## Triplet instability of RPA with exchange in a two-level closed shell

### The model and the result

Two electrons occupy the space spanned by two real orthonormal orbitals, $\phi_1$ even and $\phi_2$ odd under inversion. We use atomic units, zero temperature and a spin-independent Hamiltonian with one-electron part $h$ and Coulomb repulsion $V$. Let $(pq|rs)$ be the Coulomb energy between the charge distributions $\phi_p\phi_q$ and $\phi_r\phi_s$. Parity removes $h_{12}$ and every integral with an odd number of indices 2. There remain $h_1=h_{11}$, $h_2=h_{22}$ and

$$J_1=(11|11),\quad J_2=(22|22),\quad J=(11|22),\quad K=(12|12).$$

The quantities $K$ and $G=J_1+J_2-2J$ are the Coulomb integrals of $\phi_1\phi_2$ and of $\phi_1^2-\phi_2^2$ with themselves, so $K>0$ and $G\ge0$. The difference $J-K$ is the repulsion in the antisymmetric pair function, so $J\ge K$.

The restricted Hartree–Fock (RHF) determinant $\Phi_0$ has both electrons in $\phi_1$ and energy $E_0=2h_1+J_1$. By parity its Fock operator is diagonal, with orbital energies $\varepsilon_1=h_1+J_1$ and $\varepsilon_2=h_2+2J-K$. We define

$$D=\varepsilon_2-\varepsilon_1,\qquad M=D-J+K=h_2-h_1+J-J_1,\tag{1}$$

and assume $M>0$, which implies $D>0$.

The random-phase approximation with exchange (RPAx) is the linear response of $\Phi_0$ in time-dependent Hartree–Fock theory. We shall show that it has one singlet and three triplet modes, with

$$\begin{aligned}\omega_S^2&=(D-J+K)(D-J+3\mathord{K})=M(M+2\mathord{K}),\\ \omega_T^2&=(D-J+K)(D-J-K)=M(M-2\mathord{K}).\end{aligned}\tag{2}$$

By the RPAx correlation energy we mean the one in which the antisymmetrised interaction enters both the response and the energy expression. It is

$$E_c=\tfrac14\left[(\omega_S-A_S)+3(\omega_T-A_T)\right],\qquad A_S=M+K,\quad A_T=M-K.\tag{3}$$

For $D<J+K$ the triplet frequency is imaginary and $E_c$ is complex. At the same threshold an unrestricted (UHF) solution branches off below the RHF one.

### First derivation: the Bethe–Salpeter equation

**The kernel.** For spin orbitals write $\langle pq\|rs\rangle=(pr|qs)-(ps|qr)$, with spin overlaps included. The Hartree–Fock self-energy is $\Sigma_{pr}=\sum_{qs}\langle pq\|rs\rangle\langle a_q^\dagger a_s\rangle$. Its derivative with respect to the density matrix is the Bethe–Salpeter kernel $\Xi$, whose elements are the frequency-independent numbers $\langle pq\|rs\rangle$. The equation for the particle–hole propagator therefore closes at a single frequency:

$$\chi(\omega)=\chi_0(\omega)+\chi_0(\omega)\,\Xi\,\chi(\omega).\tag{4}$$

The bubble of two Hartree–Fock Green's functions is diagonal in the index pair $pr$, with elements $(f_r-f_p)/(\omega-\varepsilon_p+\varepsilon_r)$, where $f$ is the occupation. It vanishes unless one level is full and the other empty. This leaves four excitations $1\sigma\to2\sigma'$ and their four reverses. In blocks of size four,

$$\chi_0=\begin{pmatrix}(\omega-D)^{-1}&0\\0&-(\omega+D)^{-1}\end{pmatrix},\qquad \Xi=\begin{pmatrix}\mathbf A-D&\mathbf B\\ \mathbf B&\mathbf A-D\end{pmatrix}.$$

With occupied spin orbitals $i=1\sigma$, $j=1\tau$ and empty ones $a=2\sigma'$, $b=2\tau'$, the elements are

$$\begin{aligned}(\mathbf A-D)_{ia,jb}&=\langle aj\|ib\rangle=K\delta_{\sigma\sigma'}\delta_{\tau\tau'}-J\delta_{\sigma\tau}\delta_{\sigma'\tau'},\\ \mathbf B_{ia,jb}&=\langle ab\|ij\rangle=K\delta_{\sigma\sigma'}\delta_{\tau\tau'}-K\delta_{\sigma\tau'}\delta_{\sigma'\tau}.\end{aligned}\tag{5}$$

In each line the first term comes from the Hartree self-energy and the second from exchange. In the order $\sigma\sigma'=\uparrow\uparrow,\downarrow\downarrow,\uparrow\downarrow,\downarrow\uparrow$,

$$\mathbf A=\begin{pmatrix}M&K&0&0\\K&M&0&0\\0&0&M-K&0\\0&0&0&M-K\end{pmatrix},\qquad \mathbf B=\begin{pmatrix}0&K&0&0\\K&0&0&0\\0&0&0&-K\\0&0&-K&0\end{pmatrix}.$$

**The poles.** Sums and differences within each pair diagonalise both matrices. The singlet combination $\uparrow\uparrow+\downarrow\downarrow$ has eigenvalues $A=M+K$ and $B=K$. The three others form the triplet, with $A=M-K$ and $B=\mp K$. Equation (4) splits into four problems of size two, each with

$$\chi^{-1}=\chi_0^{-1}-\Xi=\begin{pmatrix}\omega-A&-B\\-B&-\omega-A\end{pmatrix},\qquad \det\chi^{-1}=A^2-B^2-\omega^2 .$$

The poles lie at $\omega^2=A^2-B^2=(M\pm K)^2-K^2=M(M\pm2\mathord{K})$, which is (2).

**The energy.** Let $V_{\rm HF}$ be the Hartree–Fock potential of $\Phi_0$, and switch on the fluctuation potential $W=V-V_{\rm HF}$ through $H_\lambda=h+V_{\rm HF}+\lambda W$. The Hellmann–Feynman theorem gives

$$E_c=\int_0^1d\lambda\,\left(\langle W\rangle_\lambda-\langle W\rangle_0\right).$$

Write $V=\tfrac14\sum\langle pq\|rs\rangle a_p^\dagger a_q^\dagger a_sa_r$ and reorder the operators into the product of $a_p^\dagger a_r$ and $a_q^\dagger a_s$, plus a one-body term. We hold the one-particle density matrix at its Hartree–Fock value for all $\lambda$. The one-body terms and the products of mean values then cancel in the difference, leaving the change in the equal-time fluctuation of the two bilinears. By the fluctuation–dissipation theorem this fluctuation is $-\int\chi(i\nu)\,d\nu/2\pi$, taken over all real $\nu$. Hence

$$E_c=-\frac14\int_0^1d\lambda\int\frac{d\nu}{2\pi}\,\operatorname{Tr}\,\Xi\left[\chi_\lambda(i\nu)-\chi_0(i\nu)\right],\tag{6}$$

where we take for $\chi_\lambda$ the solution of (4) with kernel $\lambda\Xi$. Its poles follow from (2) by scaling $J$ and $K$ with $\lambda$ at fixed $D$:

$$\begin{aligned}\omega_S^2(\lambda)&=[D-\lambda(J-K)][D-\lambda(J-3\mathord{K})],\\ \omega_T^2(\lambda)&=[D-\lambda(J-K)][D-\lambda(J+K)].\end{aligned}$$

Suppose first that $D>J+K$. Every factor is linear in $\lambda$ and positive at both ends of the interval, so no pole meets the imaginary axis. Since $\partial_\lambda\ln\det(1-\lambda\chi_0\Xi)=-\operatorname{Tr}\Xi\chi_\lambda$, the coupling integral gives

$$E_c=\frac14\int\frac{d\nu}{2\pi}\left[\ln\det(1-\chi_0\Xi)+\operatorname{Tr}\chi_0\Xi\right].$$

Inserting the four channels, labelled by $m$, we obtain

$$E_c=\frac14\sum_m\int\frac{d\nu}{2\pi}\left[\ln\frac{\nu^2+\omega_m^2}{\nu^2+D^2}-\frac{2D(A_m-D)}{\nu^2+D^2}\right].\tag{7}$$

The logarithm integrates to $\omega_m-D$: the derivative of its integral with respect to $\omega_m$ is 1, and the integral vanishes at $\omega_m=D$. The second term integrates to $-(A_m-D)$. Each channel thus contributes $(\omega_m-A_m)/4$, which proves (3).

**The instability.** If $D<J+K$, the triplet poles reach the origin at $\lambda_c=D/(J+K)<1$, inside the range of the coupling integral. At full coupling $\omega_T^2=-\gamma^2$ with $\gamma>0$, and the argument of each triplet logarithm in (7) is negative for $|\nu|<\gamma$. We continue the formula by setting $\omega_T^2=-\gamma^2\pm i0$. The logarithm then has imaginary part $\pm\pi$ on an interval of length $2\gamma$, and the three channels give

$$\operatorname{Im}E_c=\pm\tfrac34\gamma=\pm\tfrac34\sqrt{(D-J+K)(J+K-D)}.\tag{8}$$

### Second derivation: motion on the energy surface of determinants

**The surface.** Place one electron of each spin in its own normalised orbital,

$$\psi_\sigma=\sqrt{1-n_\sigma}\,\phi_1+z_\sigma\phi_2,\qquad z_\sigma=\frac{x_\sigma+iy_\sigma}{\sqrt2},\qquad n_\sigma=|z_\sigma|^2,$$

with real $x_\sigma$ and $y_\sigma$. The density of this orbital is

$$|\psi_\sigma|^2=(1-n_\sigma)\phi_1^2+n_\sigma\phi_2^2+x_\sigma\sqrt{2(1-n_\sigma)}\,\phi_1\phi_2 .$$

Electrons of opposite spin have no exchange energy. The energy of the determinant $\Phi$ is therefore the sum of the one-electron energies $(1-n_\sigma)h_1+n_\sigma h_2$ and the Coulomb energy between the two densities. The term linear in $n_\sigma$ has coefficient $h_2-h_1+J-J_1=M$, and collecting the rest gives

$$E=E_0+M(n_\uparrow+n_\downarrow)+G\,n_\uparrow n_\downarrow+2\mathord{K}\,x_\uparrow x_\downarrow\sqrt{(1-n_\uparrow)(1-n_\downarrow)}.\tag{9}$$

**The motion.** The time-dependent variational principle makes the action of $L=i\langle\Phi|\dot\Phi\rangle-E$ stationary. For these orbitals

$$L=\tfrac12\sum_\sigma(y_\sigma\dot x_\sigma-x_\sigma\dot y_\sigma)-E,$$

so $\dot x_\sigma=\partial E/\partial y_\sigma$ and $\dot y_\sigma=-\partial E/\partial x_\sigma$. Thus $x_\sigma$ is a coordinate, $y_\sigma$ its momentum and $E$ the Hamiltonian. To second order about $\Phi_0$,

$$E-E_0=\tfrac12M\sum_\sigma(x_\sigma^2+y_\sigma^2)+2\mathord{K}x_\uparrow x_\downarrow .$$

The canonical transformation $x_{S,T}=(x_\uparrow\pm x_\downarrow)/\sqrt2$, $y_{S,T}=(y_\uparrow\pm y_\downarrow)/\sqrt2$ separates two oscillators:

$$E-E_0=\tfrac12My_S^2+\tfrac12(M+2\mathord{K})x_S^2+\tfrac12My_T^2+\tfrac12(M-2\mathord{K})x_T^2 .\tag{10}$$

Their equations of motion are $\ddot x_S=-M(M+2\mathord{K})x_S$ and $\ddot x_T=-M(M-2\mathord{K})x_T$, which give the frequencies (2).

To first order the change in the determinant is $\sum_\sigma z_\sigma a_{2\sigma}^\dagger a_{1\sigma}\Phi_0$. Equal amplitudes make a singlet, and opposite amplitudes make the triplet component with zero spin projection. Both the Hamiltonian and $\Phi_0$ are invariant under spin rotations, so the quadratic energy is isotropic in the three triplet components. The two spin-flip modes are therefore copies of the oscillator $T$.

Equation (10) also shows which mode softens and why. To second order the $\phi_1\phi_2$ parts of the two spin densities interact with energy $2\mathord{K}x_\uparrow x_\downarrow=K(x_S^2-x_T^2)$. For a displacement $x_S$ these parts have the same sign, and their interaction adds $Kx_S^2$. For a displacement $x_T$ they have opposite signs, and their interaction lowers the energy by $Kx_T^2$. This gain outweighs the promotion cost $Mx_T^2/2$ when $M<2\mathord{K}$, that is, when $D<J+K$. The linearised motion then grows exponentially at the rate $\gamma=\sqrt{M(2\mathord{K}-M)}$.

**The UHF branch.** Follow the soft direction to finite amplitude by putting $z_\uparrow=-z_\downarrow$, real, with $n_\uparrow=n_\downarrow=n$. Equation (9) becomes

$$E-E_0=2(D-J-K)\,n+(G+4\mathord{K})\,n^2 .\tag{11}$$

This line is the fixed set of two symmetries of (9): complex conjugation, and interchange of the spins combined with $z\to-z$. A stationary point on it is therefore stationary on the whole surface. For $D\ge J+K$ the minimum of (11) is at $n=0$. For $D<J+K$ it moves to

$$n_*=\frac{J+K-D}{G+4\mathord{K}},\qquad E_{\rm UHF}=E_0-\frac{(J+K-D)^2}{G+4\mathord{K}}.\tag{12}$$

The UHF solution thus leaves the RHF one continuously at the point where $\omega_T$ vanishes.

**The energy.** For $D>J+K$ we quantise each oscillator with a boson operator $b=(x+iy)/\sqrt2$. We use normal ordering, so that the boson vacuum, which represents $\Phi_0$, keeps the energy $E_0$. Each mode of (10) becomes

$$H_m=(M\pm K)\,b^\dagger b\pm\tfrac12K\,(b^2+b^{\dagger2}),$$

with the upper signs for the singlet. This is an oscillator of frequency $\omega_m$ from which the constant $A_m/2$ has been subtracted, where $A_m=M\pm K$. Its lowest eigenvalue is $(\omega_m-A_m)/2$.

To second order in the interaction at fixed $D$, each mode contributes $-K^2/4D$ and the four together give $-K^2/D$. In the electron problem $\Phi_0$ couples to a single determinant, $\phi_2$ doubly occupied, with matrix element $K$ and Fock excitation energy $2D$. The second-order energy is therefore $-K^2/2D$. The bosons count four independent two-quantum states where the electrons have one, and they double the second-order term. We remove this excess by giving the zero-point sum the overall weight $1/2$, and recover (3).

For $D<J+K$ the triplet oscillators have positive mass and an inverted potential, so they have no ground state. Continuing $\omega_T$ to $\pm i\gamma$ in their zero-point energy reproduces (8).

### Consequences

**At the threshold.** For $M=2\mathord{K}$ we have $\omega_S=2\sqrt{2}\mathord{K}$, $A_S=3\mathord{K}$ and $A_T=K$, so that

$$E_c=-\tfrac12(3-\sqrt2)\,K .\tag{13}$$

Compare this with full configuration interaction (CI) in the same two orbitals. The even singlets are spanned by $\Phi_0$ and the doubly excited determinant. Their diagonal energies differ by $2\Delta=2(h_2-h_1)+J_2-J_1=2M+G$, and they are coupled by $K$. The lower root, measured from $E_0$, is

$$E_c^{\rm CI}=\Delta-\sqrt{\Delta^2+K^2},\tag{14}$$

which is real and smooth through $M=2\mathord{K}$. At that point $\Delta\ge2\mathord{K}$, so $|E_c^{\rm CI}|\le(\sqrt5-2)K$, and (13) is at least 3.36 times as large in magnitude. The CI triplet has energy $h_1+h_2+J-K=E_0+M-K$. At the threshold it lies $K+|E_c^{\rm CI}|$ above the singlet. The vanishing of $\omega_T$ is therefore a property of the approximation and marks no level crossing of the Hamiltonian.

**The Hubbard dimer.** Take two sites with hopping $t>0$ and on-site repulsion $U>0$. The bonding and antibonding orbitals have amplitudes $\pm1/\sqrt2$, so $h_{1,2}=\mp t$ and $J_1=J_2=J=K=U/2$. Then $D=M=2t$ and $G=0$, which satisfies the inequalities used above, and

$$\omega_S^2=2t(2t+U),\qquad \omega_T^2=2t(2t-U),$$

$$E_c=\tfrac14\left[\sqrt{2t(2t+U)}+3\sqrt{2t(2t-U)}-8t+U\right].$$

The instability sets in at $U=2t$. Beyond it, (12) with $E_0=-2t+U/2$ gives $E_{\rm UHF}=-2t^2/U$.

**Minimal-basis H₂.** As a model, put one normalised Gaussian proportional to $e^{-\alpha r^2}$ on each of two protons a distance $R$ apart, with an assumed exponent $\alpha$ = 0.4 bohr⁻². The two functions $g$ and $g'$ have overlap $s=e^{-\alpha R^2/2}$, and $\phi_{1,2}=(g\pm g')/\sqrt{2(1\pm s)}$.

The products $g^2$, $g'^2$ and $gg'$ are Gaussian charges of exponent $2\alpha$ and total charge 1, 1 and $s$, centred on the protons and on the midpoint. Define $u_\beta(d)=\operatorname{erf}(\sqrt\beta\,d)/d$, with $u_\beta(0)=2\sqrt{\beta/\pi}$. A unit charge of this shape has potential $u_{2\alpha}(d)$ at distance $d$, and two such charges repel with energy $u_\alpha(d)$. Adding the kinetic energy, we find the diagonal and off-diagonal one-electron elements

$$h_d=\tfrac32\alpha-u_{2\alpha}(0)-u_{2\alpha}(R),\qquad h_o=s\left[\tfrac12\alpha(3-\alpha R^2)-2u_{2\alpha}(R/2)\right].$$

With $v_0=u_\alpha(0)$, $v_m=u_\alpha(R/2)$ and $v_R=u_\alpha(R)$, the parameters of the two-level model are

$$h_{1,2}=\frac{h_d\pm h_o}{1\pm s},\qquad J_{1,2}=\frac{(1+2s^2)v_0+v_R\pm4sv_m}{2(1\pm s)^2},$$

$$J=\frac{(1-2s^2)v_0+v_R}{2(1-s^2)},\qquad K=\frac{v_0-v_R}{2(1-s^2)} .$$

The Coulson–Fischer point, where the UHF branch begins, is the root of $D=J+K$. In this model it lies at $R_c$ = 2.25 bohr. The table follows from (2), (3), (8) and (14), with $R$ in bohr, energies in hartree and $\omega_T^2$ in hartree². The premise $M>0$ holds in every row.

| $R$ | $D$ | $J+K$ | $M$ | $\omega_T^2$ | $\operatorname{Re}E_c$ | $\lvert\operatorname{Im}E_c\rvert$ | $E_c^{\rm CI}$ |
|---|---|---|---|---|---|---|---|
| 1.4 | 1.022 | 0.714 | 0.584 | 0.1803 | -0.0197 | 0 | -0.0150 |
| 2.0 | 0.794 | 0.714 | 0.395 | 0.0319 | -0.0501 | 0 | -0.0282 |
| 2.25 | 0.714 | 0.714 | 0.333 | 0 | -0.1320 | 0 | -0.0371 |
| 2.5 | 0.643 | 0.714 | 0.282 | -0.0199 | -0.0884 | 0.1057 | -0.0481 |
| 3.0 | 0.520 | 0.714 | 0.200 | -0.0387 | -0.0156 | 0.1475 | -0.0782 |

Near $R_c$ the stiffness is linear, $D-J-K\simeq\kappa(R_c-R)$, with $\kappa$ = 0.301 hartree/bohr in this model. Hence $\omega_T\simeq\sqrt{2\kappa K(R_c-R)}$. The RPAx energy reaches the finite value (13) with a slope that diverges as $-(R_c-R)^{-1/2}$. Beyond $R_c$ its imaginary part grows as $(R-R_c)^{1/2}$.

The correlation energy of this model is plotted against $R$ at fixed $\alpha$ = 0.4 bohr⁻², with the real part and the magnitude of the imaginary part of the RPAx result (3) beside the CI result (14). The real part falls to a cusp of -0.1320 hartree at $R_c$ = 2.25 bohr, where the imaginary part sets in, and then rises again. The CI energy passes smoothly through the same point, where it is only -0.0371 hartree.

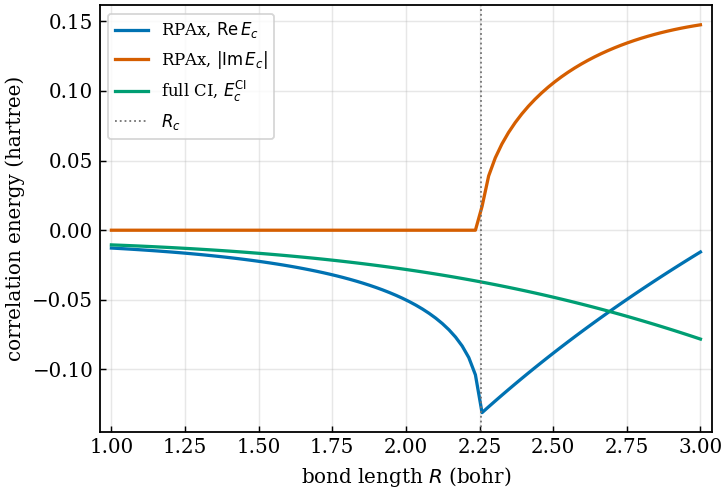

### What each route assumes

**Both routes** use two real orbitals of opposite parity, a spin-independent Hamiltonian, the RHF reference and $M>0$. The last premise makes $D<J+K$ equivalent to an imaginary $\omega_T$. For $M<0$ both triplet coefficients in (10) would be negative, and $\omega_T$ would be real although $\Phi_0$ is not a minimum.

**The Bethe–Salpeter route** obtains the frequencies from Hartree–Fock Green's functions and the static kernel derived from the same self-energy. For the energy it further assumes a density matrix frozen along the coupling path and the antisymmetrised vertex in the trace (6). That vertex supplies the prefactor $1/4$ and gives the triplet its weight. The Hartree terms of (5) annihilate the three triplet vectors, so a trace with those terms alone as the outer vertex would contain no triplet pole. The coupling integral requires $D>J+K$, and (8) is an analytic continuation. This route examines the response at $\Phi_0$ and does not construct the lower determinant.

**The variational route** assumes that the state remains a single determinant during the motion. It uses small amplitudes for the frequencies but not for the UHF solution (12). It needs no Green's function or coupling path, and it identifies $M-2\mathord{K}$ as the curvature of the Hartree–Fock energy along the spin-polarising direction. For the correlation energy it adds three premises: the modes are independent bosons, their Hamiltonian is normal ordered, and the overall weight is fixed by the second-order energy. The weight sets the size of $\operatorname{Im}E_c$ but does not enter the frequencies, so the two routes reach (2) and the threshold $D=J+K$ independently.